# Edge-chipping force as a function of distance from the edge

## Question

A hard, sharp particle under a clamp pad presses with normal force $P$ on the top face of a brittle plate, at distance $d$ from the edge. A crack of length $c$, measured from the contact, runs down into the plate beside the side face.

(a) Find when the crack grows stably and when it grows unstably under a prescribed force.
(b) Derive the force $P_{\rm ch}$ at which a chip breaks off, and its dependence on $d$.
(c) State the condition on the starter crack, and find what happens when it is violated.
(d) Evaluate the prefactor for the edge function $f(u)=1+\beta u^2$.
(e) Apply the result to a fused silica mask blank clamped near its edge.

## Premises and conventions

1. **Stress intensity.** The stress intensity factor at the crack front is
$$K(c,P)=\chi\,\frac{P}{c^{3/2}}\,f(u),\qquad u=\frac{c}{d}. \tag{1}$$
The number $\chi>0$ does not depend on $P$, $c$ or $d$. The plate thickness and any stress other than that of the contact do not enter $K$.

2. **Edge function.** $f$ is positive and differentiable, with $f(0)=1$. Its logarithmic slope
$$s(u)=\frac{u f'(u)}{f(u)} \tag{2}$$
is below $3/2$ for $0<u<u^*$, equals $3/2$ at $u^*$, and is above $3/2$ for $u>u^*$, up to the point where the crack breaks through the side face.

3. **Growth law.** The crack is at rest while $K<K_c$, can be in equilibrium at $K=K_c$, and extends while $K>K_c$. The toughness $K_c$ is a constant, independent of crack length and time. The crack does not heal.

4. **Loading.** The force is prescribed and rises slowly from zero. A starter crack of length $c_0$ is present at the contact before loading, with $c_0<u^*d$. Part (c) drops this last inequality.

The chipping force $P_{\rm ch}$ is defined as the force above which the crack cannot come to rest before it breaks through the side face.

## Solution

### (a) Stable and unstable growth

Differentiate (1) with respect to $c$ at fixed $P$ and $d$. Since $\partial u/\partial c=1/d$,
$$\frac{\partial K}{\partial c}=\chi P\left[-\frac32\,c^{-5/2}f(u)+c^{-3/2}\,\frac{f'(u)}{d}\right].$$
Multiply by $c/K$ and use $c/d=u$:
$$\frac{c}{K}\,\frac{\partial K}{\partial c}=-\frac32+s(u). \tag{3}$$

For $u<u^*$ the right side is negative. A small advance at fixed force then lowers $K$ below $K_c$, and the crack stops: growth is stable. For $u>u^*$ the right side is positive. A small advance raises $K$ above $K_c$, and the crack continues: growth is unstable. The boundary is given by
$$\frac{u^*f'(u^*)}{f(u^*)}=\frac32. \tag{4}$$

Equation (4) contains neither $d$, $P$, $K_c$ nor $\chi$. The ratio $u^*$ is therefore fixed by the function $f$, and the critical crack length $c^*=u^*d$ is proportional to the distance from the edge.

### (b) The chipping force

**Equilibrium force.** Set $K=K_c$ in (1) and solve for the force:
$$P_{\rm eq}(c)=\frac{K_c\,c^{3/2}}{\chi f(c/d)}.$$
Substitute $c=ud$, so that $c^{3/2}=u^{3/2}d^{3/2}$:
$$P_{\rm eq}=\frac{K_c\,d^{3/2}}{\chi}\,g(u),\qquad g(u)=\frac{u^{3/2}}{f(u)}. \tag{5}$$
The distance $d$ now appears in the factor $d^{3/2}$ and inside $u$.

**Maximum of the equilibrium force.** From the definition of $g$,
$$\frac{u\,g'(u)}{g(u)}=\frac32-s(u). \tag{6}$$
By premise 2, $g$ rises for $u<u^*$ and falls for $u>u^*$. It therefore has its largest value at $u^*$, and the largest equilibrium force is
$$P^*=\frac{K_c\,d^{3/2}}{\chi}\,g(u^*).$$

**Below $P^*$ the crack comes to rest.** While $P<P_{\rm eq}(c_0)$, the starter crack has $K<K_c$ and does not move. At $P=P_{\rm eq}(c_0)$ it begins to grow. Because $c_0<u^*d$, it lies on the rising branch of $P_{\rm eq}$, where every force between $P_{\rm eq}(c_0)$ and $P^*$ belongs to one crack length. As the force rises slowly, the crack follows this branch in stable equilibrium.

**Above $P^*$ the crack cannot come to rest.** Equation (1) is linear in $P$, and $P_{\rm eq}(c)$ is the force that gives $K=K_c$. Hence
$$\frac{K(c,P)}{K_c}=\frac{P}{P_{\rm eq}(c)}\ge\frac{P}{P^*}. \tag{7}$$
For $P>P^*$ the right side exceeds 1, so $K>K_c$ at every crack length. By premise 3 the crack extends until it breaks through the side face.

The two statements together give $P_{\rm ch}=P^*$, that is,
$$\boxed{P_{\rm ch}=B\,K_c\,d^{3/2},\qquad B=\frac{(u^*)^{3/2}}{\chi f(u^*)}} \tag{8}$$

The prefactor $B$ contains $\chi$, $u^*$ and $f(u^*)$, none of which depends on $d$. It is dimensionless, because $K_c$ has the dimension of force divided by length to the power $3/2$. Doubling the distance from the edge multiplies the chipping force by $2^{3/2}$.

### (c) The starter crack

The rising branch is available if $c_0<u^*d$, or
$$d>\frac{c_0}{u^*}. \tag{9}$$
Within this range $c_0$ does not appear in (8): it sets the force at which growth begins, but not the force at which the chip breaks off.

If instead $c_0>u^*d$, the crack starts on the falling branch. For every $c\ge c_0$ before breakthrough, $P_{\rm eq}(c)\le P_{\rm eq}(c_0)$. Once $P$ exceeds $P_{\rm eq}(c_0)$, the ratio $P/P_{\rm eq}(c)$ is above 1 for all these lengths, and the crack runs to the side face without a stable stage. The chip then breaks off at
$$P_{\rm eq}(c_0)=\frac{K_c\,d^{3/2}}{\chi}\,g\!\left(\frac{c_0}{d}\right)<B\,K_c\,d^{3/2}. \tag{10}$$
The inequality holds because $g(u)<g(u^*)$ for $u>u^*$. In this case the force depends on $c_0$, and the factor $g(c_0/d)$ changes with $d$.

### (d) Prefactor for $f(u)=1+\beta u^2$

Take $\beta>0$. Then $f(0)=1$, and the logarithmic slope is
$$s(u)=\frac{2\beta u^2}{1+\beta u^2}=2-\frac{2}{1+\beta u^2}.$$
It increases steadily from 0 towards 2, so it crosses $3/2$ once and premise 2 is satisfied. At the crossing,
$$\frac{2}{1+\beta (u^*)^2}=\frac12\quad\Rightarrow\quad 1+\beta (u^*)^2=4\quad\Rightarrow\quad u^*=\sqrt{\frac{3}{\beta}}.$$
Thus $f(u^*)=4$, and (8) gives
$$B=\frac{1}{4\chi}\left(\frac{3}{\beta}\right)^{3/4}. \tag{11}$$

**Check through the minimum of $K$.** At fixed $P$, equation (3) shows that $K$ has its minimum over $c$ at $c^*=u^*d$. Inserting $c^*$ into (1) gives
$$K_{\min}=\frac{4\chi P}{d^{3/2}}\left(\frac{\beta}{3}\right)^{3/4}.$$
The crack loses its last possible resting place when $K_{\min}=K_c$. Solving for $P$ reproduces (8) with the prefactor (11).

### (e) Clamped fused silica mask blank

**Data.** The blank is treated as a model plate with an assumed toughness $K_c$ of 0.8 MPa m$^{1/2}$, an assumed contact coefficient $\chi$ of 0.05, and the edge function of part (d) with an assumed $\beta$ of 1.5. The assumed starter crack has length $c_0$ = 0.1 mm. The whole clamp force of 40 N passes through one hard particle at $d$ = 0.5 mm from the edge. The results belong to this model.

**Critical crack.** The critical ratio is $u^*=\sqrt{3/\beta}$ = 1.41. The critical crack length is $c^*=u^*d$ = 0.707 mm. The starter crack is shorter than this, so (8) applies.

**Chipping force.** Equation (11) gives $B$ = 8.41, and therefore

$P_{\rm ch}=BK_c d^{3/2}$ = **75.2 N**.

**State of the clamped blank.** By (5), the starter crack begins to grow at 15.1 N. The clamp force lies above this value and below $P_{\rm ch}$. The crack therefore grows, but it comes to rest on the stable branch. Its length follows from the root of
$$\frac{u^{3/2}}{1+\beta u^2}=\frac{\chi P}{K_c d^{3/2}}$$
with $u<u^*$. This root is $u$ = 0.435, so the crack stops at $c$ = 0.218 mm, and no chip breaks off.

**Smallest distance for this clamp force.** Setting $P_{\rm ch}$ equal to the clamp force $P$ in (8) gives
$$d_{\min}=\left(\frac{P}{BK_c}\right)^{2/3},$$
which is 0.328 mm. Condition (9) holds at this distance and at every larger one, so for $d>d_{\min}$ the chipping force exceeds the clamp force. For $d<d_{\min}$ the chipping force is at most $BK_cd^{3/2}$, by (8) and (10), and this is below the clamp force. In this model, a particle under the pad breaks off a chip if it lies closer to the edge than **0.328 mm**.

The clamp force crosses the rising branch of the upper curve, where the crack comes to rest, but only touches the maximum of the lower one. The curves show the equilibrium force $P_{\rm eq}(c)$ for $d$ = 0.5 mm and for $d=d_{\min}$, with $K_c$ = 0.8 MPa m$^{1/2}$, $\chi$ = 0.05 and $\beta$ = 1.5 held fixed.

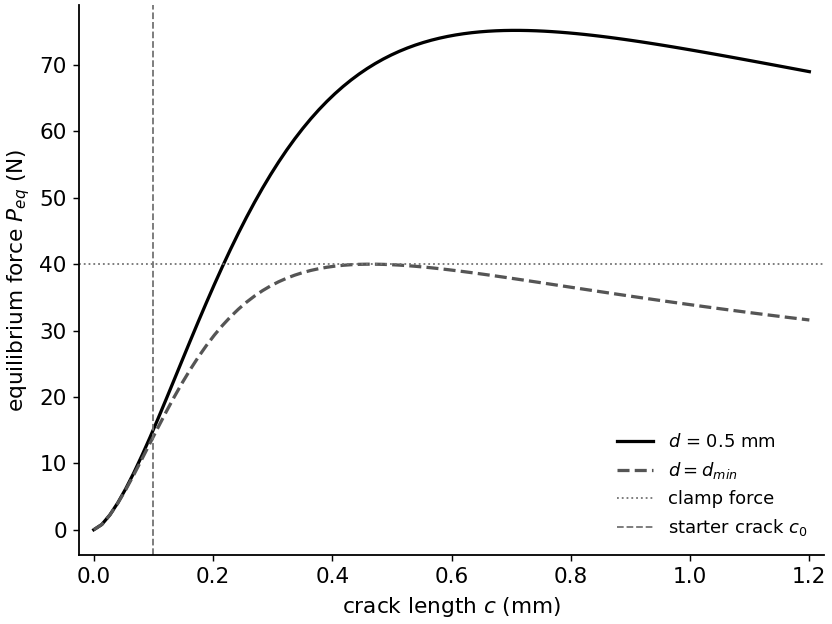

